Student: How soon can a state evolve into one orthogonal to itself? I don't see how the mean energy could limit that, when the zero of energy is arbitrary.

Lecturer: It enters as a difference. Take a closed system with a time-independent Hamiltonian H. Let its normalised pure state ψ(0) have weights pₙ > 0 on distinct energies Eₙ, with Σpₙ = 1, counting degenerate states as one level. Let E₀ be the lowest occupied energy, W = ⟨H⟩ − E₀ the mean excitation and ΔE the standard deviation of H, both finite and nonzero. Up to a phase factor, the overlap ⟨ψ(0)|ψ(t)⟩ is

S(t) = Σ pₙ exp(−ixₙ), with xₙ = (Eₙ − E₀)t/ħ ≥ 0.

Suppose S has a first zero at a time τ > 0. We will prove the Margolus-Levitin bound

τ ≥ πħ/(2W)   (1)

and the Mandelstam-Tamm bound

τ ≥ πħ/(2ΔE).   (2)

Together they give the unified limit

τ ≥ (πħ/2) max(1/ΔE, 1/W),   (3)

with equality if and only if the state is an equal superposition of two levels. If the ground energy lies below E₀, using it instead increases W and leaves (1) true but weaker.

Student: The overlap oscillates, while W is a plain average. How do you connect them?

Lecturer: The first route uses an inequality that holds for each phase separately:

f(x) = cos x − 1 + (2/π)(x + sin x) ≥ 0 for x ≥ 0.

Student: That needs a proof.

Lecturer: We have f(0) = f(π) = 0. Between those points

f′(x) = 2cos²(x/2) [2/π − tan(x/2)]

changes sign once, from plus to minus, so f is positive there. Beyond π the increasing function x + sin x exceeds π, so f > cos x + 1 ≥ 0. Thus f is positive for x ≥ 0 except at 0 and π.

Now average over the weights. Since Σpₙ cos xₙ = Re S, Σpₙ sin xₙ = −Im S and Σpₙxₙ = Wt/ħ,

Σ pₙ f(xₙ) = Re S − 1 + (2/π)(Wt/ħ − Im S) ≥ 0.

At t = τ both parts of S vanish. That leaves 2Wτ/(πħ) ≥ 1, which is (1).

Student: The sine dropped out. Why put it in?

Lecturer: It makes f′(π) = 0. Without it the function would cross zero at π with slope 2/π and be negative just below π.

For (2), use the even function

u(y) = cos y + y²/π − π/4.

Its derivative 2y/π − sin y is negative for 0 < y < π/2, where the sine lies above its chord, and positive for y > π/2. Hence u ≥ 0, with zeros at y = ±π/2 and nowhere else. Put yₙ = xₙ − Wτ/ħ, with the phases taken at τ. Then Σpₙ cos yₙ = Re[exp(iWτ/ħ) S(τ)] = 0, and

Σ pₙ u(yₙ) = (ΔE τ/ħ)²/π − π/4 ≥ 0,

which is (2).

Student: Why couldn't some clever state with many levels reach the limit?

Lecturer: Equality in (3) means equality in (1) or in (2). An average of non-negative terms vanishes only if each term does. So either every xₙ is 0 or π, or every yₙ is ±π/2. Either way there are two levels with opposite phase factors, and S = 0 makes their weights equal. Conversely, two equally weighted levels a distance δ apart have W = ΔE = δ/2 and |S| = |cos(δt/2ħ)|. Then τ = πħ/δ, which meets both bounds.

Student: You chose f and u to fit the answer. Can you do without them?

Lecturer: The second route varies the weights instead. Assume finitely many occupied levels and freeze the phases at t = τ. Orthogonality says that the phasors pₙ exp(−ixₙ) add to zero. With normalisation, that gives three linear conditions:

Σpₙ = 1, Σpₙ cos xₙ = 0, Σpₙ sin xₙ = 0.

We want to show that the mean phase m = Σpₙxₙ = Wτ/ħ is at least π/2.

Suppose the vectors (1, cos xₙ, sin xₙ) of the occupied levels are linearly dependent, as they must be for four or more levels. Then there are real numbers dₙ, not all zero, such that pₙ + λdₙ obeys the three conditions for every λ. Since Σdₙ = 0, the dₙ have both signs. Raise λ from zero until a weight first vanishes, and separately lower it until one does. The original distribution is a weighted average of these two end distributions, and each has fewer levels.

Repeat until the vectors in every piece are independent. Each piece then has at most three phasors, all in different directions, and m is a weighted average of the pieces' mean phases.

Student: A single phasor can't add to zero. Two must be equal and opposite, so their phases differ by an odd multiple of π. Their mean is at least π/2, with equality just for phases 0 and π. But three might do better.

Lecturer: Reduce the three phases modulo 2π and subtract the smallest from each. Neither step raises the mean or spoils the cancellation. Each angular gap between neighbours must be less than π, or the phasors would lie in one half-plane and could not cancel. So the phases can be written

0, π − A, π + C, with A > 0, C > 0 and A + C < π.

The three conditions give the weights, in that order, as

sin(A + C)/D, sin C/D, sin A/D, where D = sin(A + C) + sin C + sin A.

The mean phase is m₃ = [(π − A) sin C + (π + C) sin A]/D. Expand sin(A + C) and use (1 − cos A)/sin A = tan(A/2), and likewise for C:

(m₃ − π/2) D/(sin A sin C) = (π/2)[tan(A/2) + tan(C/2)] + C/sin C − A/sin A.

Student: The last term is negative, and it diverges as A approaches π.

Lecturer: Write A/sin A = (A/2)[tan(A/2) + cot(A/2)]. The right side becomes

(π/2) tan(C/2) + [(π − A)/2] tan(A/2) + [C/sin C − 1] + [1 − (A/2) cot(A/2)].

All four terms are positive, because A and C lie between 0 and π, sin C < C and tan(A/2) > A/2. Every triple therefore has a mean phase above π/2. Hence m ≥ π/2, which is (1). Equality requires every piece to be the pair at 0 and π, so the state itself is that pair with equal weights.

Student: You still owe me (2) without u.

Lecturer: Follow the motion of the state. Let P be the projector on ψ(0), and write its expectation value in ψ(t) as ⟨P⟩ = |S|² = cos²θ, with 0 ≤ θ ≤ π/2. Since P² = P, its standard deviation is ΔP = sin θ cos θ. The Schrödinger equation gives d⟨P⟩/dt = (i/ħ)⟨[H, P]⟩, and Robertson's uncertainty relation gives |⟨[H, P]⟩| ≤ 2ΔE ΔP. For 0 < θ < π/2 we can cancel 2 sin θ cos θ:

|dθ/dt| ≤ ΔE/ħ.   (4)

The angle must go continuously from 0 to π/2, and ΔE is constant, so (2) follows, and with it (3).

Equality in (2) requires θ = ΔE t/ħ throughout, that is,

Σⱼ Σₙ pⱼpₙ cos[(Eⱼ − Eₙ)t/ħ] = 1/2 + (1/2) cos(2ΔE t/ħ),

where the left side is |S|². Cosines of different non-negative frequencies are linearly independent on an interval, and all the coefficients on the left are positive. So every pair of occupied levels is 2ΔE apart, which is impossible for three levels. For two, 2p₀p₁ = 1/2 makes the weights equal.

Student: Do the two routes assume the same things, then?

Lecturer: They share a pure state, unitary evolution and complete orthogonality at τ. The first needs a constant H throughout, because it averages over a fixed energy distribution. It never counts levels, so it covers infinite and continuous spectra, with integrals for sums and E₀ the lower edge of the distribution. Its proof of (1) needs that edge and a finite W, but no finite variance. Its proof of (2) needs a finite variance but no lower edge, since yₙ = (Eₙ − ⟨H⟩)τ/ħ does not contain E₀.

The second route needs finitely many levels, so that the splitting ends, and a constant H to define the phasors. The derivation of (4), however, holds at each instant. For a time-dependent H it gives ∫ΔE(t) dt ≥ πħ/2, integrated from 0 to τ.

Student: W grows with the size of the system. Does a collection of independent spins really become orthogonal sooner just because it is large?

Lecturer: Take N = 25 phosphorus donors in silicon, modelled as spins 1/2 with an assumed g factor of 2 in a field B = 1 T. The model has no coupling to nuclei, to the lattice or between donors, and the clock starts once the state is prepared. Each up spin costs ε = gμB = 0.116 meV, where μ is the Bohr magneton. Define t₁ = πħ/ε = 17.9 ps.

First put every spin in (|↓⟩ + |↑⟩)/√2. Means and variances add, so W = Nε/2 and ΔE = ε√N/2. Bound (1) is t₁/N = 0.714 ps, and bound (2) is t₁/√N = 3.57 ps. But |S| = |cos(εt/2ħ)|^N, so τ = t₁ whatever N is.

Student: Perhaps another product state is faster.

Lecturer: Its overlap is a product of factors 1 − q + q exp(−iεt/ħ), where q is the probability that the spin in question is up. Such a factor vanishes only if q = 1/2 and t is an odd multiple of t₁. In this model, a pure state that becomes orthogonal before t₁ must be entangled.

Now take the entangled state (|↓↓…↓⟩ + |↑↑…↑⟩)/√2. It has the same W = Nε/2, but ΔE = Nε/2 as well. It is an equal superposition of two levels Nε apart, so it attains (3), with τ = t₁/N = 0.714 ps. At the same mean energy it is N times faster than the independent spins.

Student: In both cases (2) was at least as strong as (1). Does the mean energy ever decide?

Lecturer: It does whenever ΔE > W. Put weight 1/2 on the state with all spins down, 1/2 − w on a state with one spin up, and w = 0.01 on the state with all spins up. The first phasor can be cancelled only when both others point opposite to it. Since our N is odd, that first happens at τ = t₁. Here

W = ε[1/2 + w(N − 1)] = 0.740 ε,

ΔE = √(ε²[1/2 + w(N² − 1)] − W²) = 2.49 ε.

The small weight at high energy raises the spread more than the mean. Bound (2) gives 3.59 ps and bound (1) gives 12.1 ps, against the actual 17.9 ps, so for this state the Margolus-Levitin bound sets the unified limit.

The plot below shows both bounds for this state as w varies, with N = 25 and B = 1 T held fixed. For every 0 < w < 1/2, bound (1) lies above bound (2), and both fall ever further below the actual τ = t₁ as w grows. They meet only at the two ends, where the state is an equal superposition of two levels: at t₁ as w → 0, and at t₁/N = 0.714 ps for w = 1/2, where the middle level is empty and τ itself drops to that value.

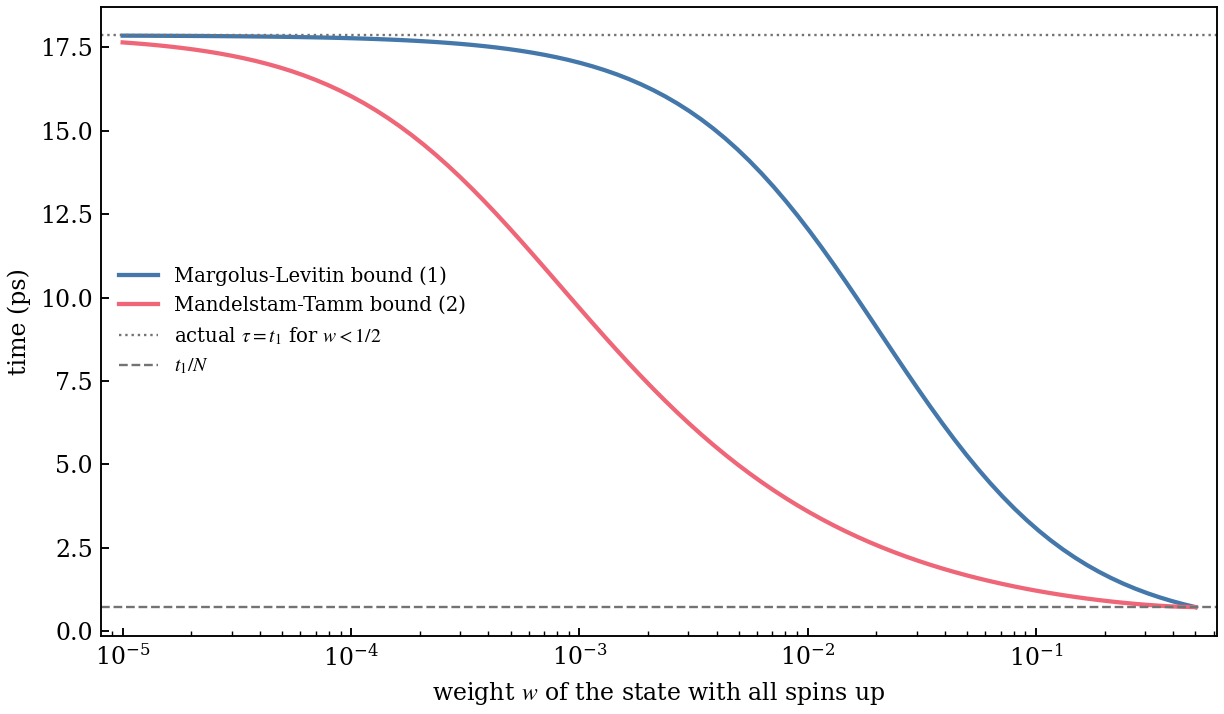

